# Inverse Magnus force on a spinning particle in rarefied hydrogen

## Problem

A silicon particle moves through hydrogen at low pressure and spins about an axis perpendicular to its path. Treat it as a smooth, homogeneous model sphere.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| particle diameter | $2a$ | 500 nm | given |
| gas pressure | $p$ | 100 Pa | given |
| temperature of gas and particle | $T$ | 300 K | given |
| mass of a hydrogen molecule | $m$ | 2.016 amu | given |
| initial speed | $U_0$ | 10 m/s | given |
| initial angular velocity | $\omega_0$ | 10⁶ s⁻¹ | given |
| diffuse reflection fraction | $s$ | 0.9 | assumed |
| hard-sphere diameter of the molecule | $d$ | 0.27 nm | assumed |
| density of the particle | $\rho_p$ | 2300 kg/m³ | assumed |

**Find**

1. the mean free path, compared with the radius;
2. the transverse force, with its direction;
3. the drag, and the ratio of the two forces;
4. the total angle through which the path turns;
5. the sideways shift when the particle has stopped.

**Conventions**

- Gas far away is at rest. $\mathbf U$ is the velocity of the sphere's centre relative to it.
- $\boldsymbol\omega$ follows the right-hand rule; $\mathbf n$ is the outward unit normal.
- Initially $\mathbf U=U_0\hat{\mathbf x}$ and $\boldsymbol\omega=\omega_0\hat{\mathbf z}$, so $\boldsymbol\omega\times\mathbf U$ points along $+\hat{\mathbf y}$.

**Premises**

- Incident molecules have the undisturbed Maxwell distribution (free-molecular flow).
- A fraction $s$ is re-emitted diffusely, with a Maxwell distribution at $T$ in the frame of the local moving surface. The fraction $1-s$ is reflected specularly.
- The surface temperature is uniform and independent of the spin.
- Gravity, electric forces and Brownian motion are left out.

## Solution

### 1. Flow regime

For a hard-sphere Maxwell gas,

$$\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p}.$$

This gives $\lambda$ = 0.128 mm. The radius is $a$ = 250 nm, so $\lambda/a$ = 512. The model satisfies $\lambda\gg a$, the condition for the free-molecular premise.

The ideal-gas law gives the gas density:

$$\rho_g=\frac{mp}{k_BT}.$$

$\rho_g$ = (3.348 × 10⁻²⁷ kg)(100 Pa)/(4.142 × 10⁻²¹ J) = 8.08 × 10⁻⁵ kg/m³.

The mean molecular speed is

$$\bar c=\sqrt{\frac{8k_BT}{\pi m}},$$

or 1780 m/s. Hence $U_0/\bar c$ = 0.00563.

### 2. Transverse force

**Which molecules feel the spin?** Use the non-rotating frame that moves with the centre. The surface velocity there is

$$\mathbf w=a\,\boldsymbol\omega\times\mathbf n,\qquad \mathbf w\cdot\mathbf n=0.$$

- *Arrival.* The surface has no normal velocity in this frame. The arrival rate and the incident momentum are independent of $\boldsymbol\omega$.
- *Specular reflection.* A molecule with velocity $\mathbf c$ leaves with $\mathbf c-2\mathbf n(\mathbf n\cdot\mathbf c)$. This is independent of $\boldsymbol\omega$.
- *Diffuse reflection.* The mean exit velocity is $\mathbf w$ plus a normal part fixed by $T$. The term $\mathbf w$ carries the spin.

Let $J$ be the number of arrivals per area and time. The gas gains momentum $smJ\mathbf w$ per area and time through the spin, and the sphere recoils:

$$\mathbf F_\omega=-sma\,\boldsymbol\omega\times\oint J\,\mathbf n\,dA. \qquad (1)$$

The spin-independent force is symmetric about the axis $\mathbf U$, so it has no transverse part.

**Arrival rate.** Let $u=\mathbf U\cdot\mathbf n$, let $N$ be the number density, and let $\phi(v)$ be the normalised Maxwell distribution of one velocity component. A molecule with normal velocity $v$ in the gas frame reaches the element if $v<u$:

$$J(u)=N\int_{-\infty}^{u}(u-v)\,\phi(v)\,dv.$$

Since $\phi$ is even, the opposite element receives

$$J(-u)=N\int_u^\infty(v-u)\,\phi(v)\,dv.$$

Subtract:

$$J(u)-J(-u)=N\int_{-\infty}^{\infty}(u-v)\,\phi(v)\,dv=Nu. \qquad (2)$$

No expansion in $u$ was made.

**Surface integral.** Pair each element with its opposite and insert (2):

$$\oint J\mathbf n\,dA=\frac N2\oint(\mathbf U\cdot\mathbf n)\,\mathbf n\,dA=\frac N2\,\frac{4\pi a^2}{3}\,\mathbf U.$$

With $\rho_g=Nm$, (1) becomes

$$\boxed{\mathbf F_\omega=-\frac{2\pi}{3}\,s\,a^3\rho_g\,\boldsymbol\omega\times\mathbf U}\qquad (3)$$

Under the stated premises, (3) holds without a restriction to small $U/\bar c$.

**Direction.** The front of the sphere receives more molecules than the back. The front surface moves along $+\hat{\mathbf y}$ and gives the diffusely reflected molecules momentum in that direction. The net recoil is along $-\hat{\mathbf y}$.

**Value.** The units are m³ · kg/m³ · s⁻¹ · m/s = kg m/s² = N.

$F_y$ = −(2π/3)(0.9)(2.50 × 10⁻⁷ m)³(8.08 × 10⁻⁵ kg/m³)(10⁶ s⁻¹)(10 m/s) = −2.38 × 10⁻¹⁷ N.

**Continuum comparison.** The Rubinow–Keller result for a sphere in an unbounded, incompressible Newtonian fluid, with no slip and at small Reynolds numbers, is

$$\mathbf F_{\rm cont}=+\pi a^3\rho_g\,\boldsymbol\omega\times\mathbf U.$$

At equal $a$, $\rho_g$, $\boldsymbol\omega$ and $\mathbf U$, the free-molecular formula gives $-2s/3$ times this force. For the assumed $s$ the factor is −0.600. The minus sign is the inversion.

### 3. Drag

Work to first order in $U/\bar c$. The arrival rate and the incident normal momentum flux are

$$J=N\left(\frac{\bar c}{4}+\frac u2\right),\qquad P=\rho_g\left(\frac{k_BT}{2m}+\frac{\bar c\,u}{2}\right).$$

The diffusely emitted molecules have mean normal speed $\sqrt{\pi k_BT/(2m)}=\pi\bar c/4$. The terms linear in $\mathbf U$ give these forces per area:

- incident normal momentum, doubled for specular reflection: $-(2-s)\rho_g\bar c\,u\,\mathbf n/2$;
- normal recoil from diffuse emission: $-\pi s\rho_g\bar c\,u\,\mathbf n/8$;
- tangential momentum lost by diffusely reflected molecules: $-s\rho_g\bar c(\mathbf U-u\mathbf n)/4$.

The surface integrals are

$$\oint u\,\mathbf n\,dA=\frac{4\pi a^2}{3}\mathbf U,\qquad \oint(\mathbf U-u\mathbf n)\,dA=\frac{8\pi a^2}{3}\mathbf U.$$

The sum is

$$\mathbf F_D=-\frac{4\pi}{3}a^2\rho_g\bar c\left(1+\frac{\pi s}{8}\right)\mathbf U. \qquad (4)$$

Its initial magnitude is 5.08 × 10⁻¹³ N. Dividing (3) by (4), for $\boldsymbol\omega\perp\mathbf U$,

$$\frac{|\mathbf F_\omega|}{|\mathbf F_D|}=\frac{s\,a\omega}{2\bar c\,(1+\pi s/8)}.$$

At the start this ratio is 4.68 × 10⁻⁵. The density cancels, so the ratio is independent of pressure within the free-molecular premise.

### 4. Turning of the path

**Turning rate.** The particle mass is $M=\frac43\pi a^3\rho_p$. Let $\varphi$ be the angle of $\mathbf U$ from $\hat{\mathbf x}$, positive towards $\hat{\mathbf y}$. Drag is parallel to the path, so the transverse equation is

$$MU\dot\varphi=-\frac{2\pi}{3}sa^3\rho_g\omega U
\quad\Rightarrow\quad
\dot\varphi=-\frac{s\rho_g}{2\rho_p}\,\omega. \qquad (5)$$

The path turns against the sense of the spin. The initial rate is −0.0158 rad/s.

**Spin decay.** The force per area $-smJ\mathbf w$ also exerts a torque. The part of $J$ linear in $u$ cancels between opposite elements, so to first order in $U/\bar c$ the torque follows from $J=N\bar c/4$:

$$\mathbf K=-\frac{s\rho_g\bar c\,a^2}{4}\oint\mathbf n\times(\boldsymbol\omega\times\mathbf n)\,dA
=-\frac{2\pi}{3}s\rho_g\bar c\,a^4\boldsymbol\omega.$$

The spin-independent stresses give no torque, because every plane containing $\mathbf U$ and the centre is a mirror plane of that part of the problem.

With moment of inertia $\frac25Ma^2$, the spin decays as $\omega=\omega_0e^{-t/\tau_r}$, where

$$\tau_r=\frac{4a\rho_p}{5s\rho_g\bar c}. \qquad (6)$$

The units are m · (kg/m³)/[(kg/m³)(m/s)] = s. The value is $\tau_r$ = 0.00356 s.

**Total angle.** Integrate (5):

$$\varphi(t)=-\frac{2a\omega_0}{5\bar c}\left(1-e^{-t/\tau_r}\right),\qquad
\varphi_\infty=-\frac{2a\omega_0}{5\bar c}. \qquad (7)$$

$\varphi_\infty$ = −(2/5)(2.50 × 10⁻⁷ m)(10⁶ s⁻¹)/(1780 m/s) = −5.63 × 10⁻⁵ rad.

The quantities $s$, $\rho_g$ and $\rho_p$ have cancelled. A larger $s\rho_g$ turns the path faster but stops the spin sooner by the same factor.

Does a higher gas pressure turn the path further? The plot shows $\varphi(t)$ from (7) at the given pressure, at half and at twice that value, with $2a$ = 500 nm, $T$ = 300 K, $\omega_0$ = 10⁶ s⁻¹, $s$ = 0.9 and $\rho_p$ = 2300 kg/m³ held fixed. At higher pressure the curve falls more steeply at first and levels off sooner, but all three approach the same $\varphi_\infty$.

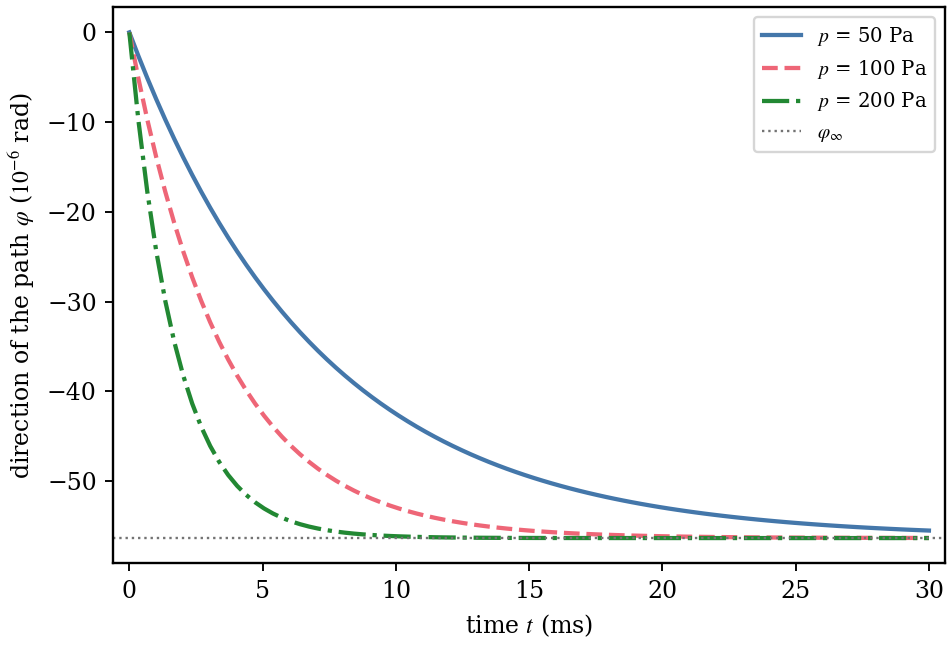

### 5. Sideways shift

From (4), the speed decays as $U=U_0e^{-t/\tau_t}$, with

$$\tau_t=\frac{M}{\frac{4\pi}{3}a^2\rho_g\bar c(1+\pi s/8)}
=\frac{a\rho_p}{\rho_g\bar c(1+\pi s/8)}.$$

This is 0.00296 s. The path length to rest is

$U_0\tau_t$ = (10 m/s)(0.00296 s) = 29.6 mm.

Since $|\varphi|\ll1$ by (7), set $\sin\varphi=\varphi$ to first order. Then

$$y_\infty=\int_0^\infty U\varphi\,dt
=\varphi_\infty U_0\,\frac{\tau_t^2}{\tau_t+\tau_r}. \qquad (8)$$

The units are (m/s) · s²/s = m. The shift is $y_\infty$ = −757 nm, or 3.03 radii, towards $-\hat{\mathbf y}$.

## Answers

| Quantity | Model result |
|---|---|
| mean free path / radius | 512 |
| initial transverse force | −2.38 × 10⁻¹⁷ N along $\hat{\mathbf y}$ |
| initial transverse force / drag | 4.68 × 10⁻⁵ |
| total turning angle | −5.63 × 10⁻⁵ rad |
| final sideways shift | −757 nm |

The negative signs of force, angle and shift express the same fact: the transverse force is opposite to $\boldsymbol\omega\times\mathbf U$.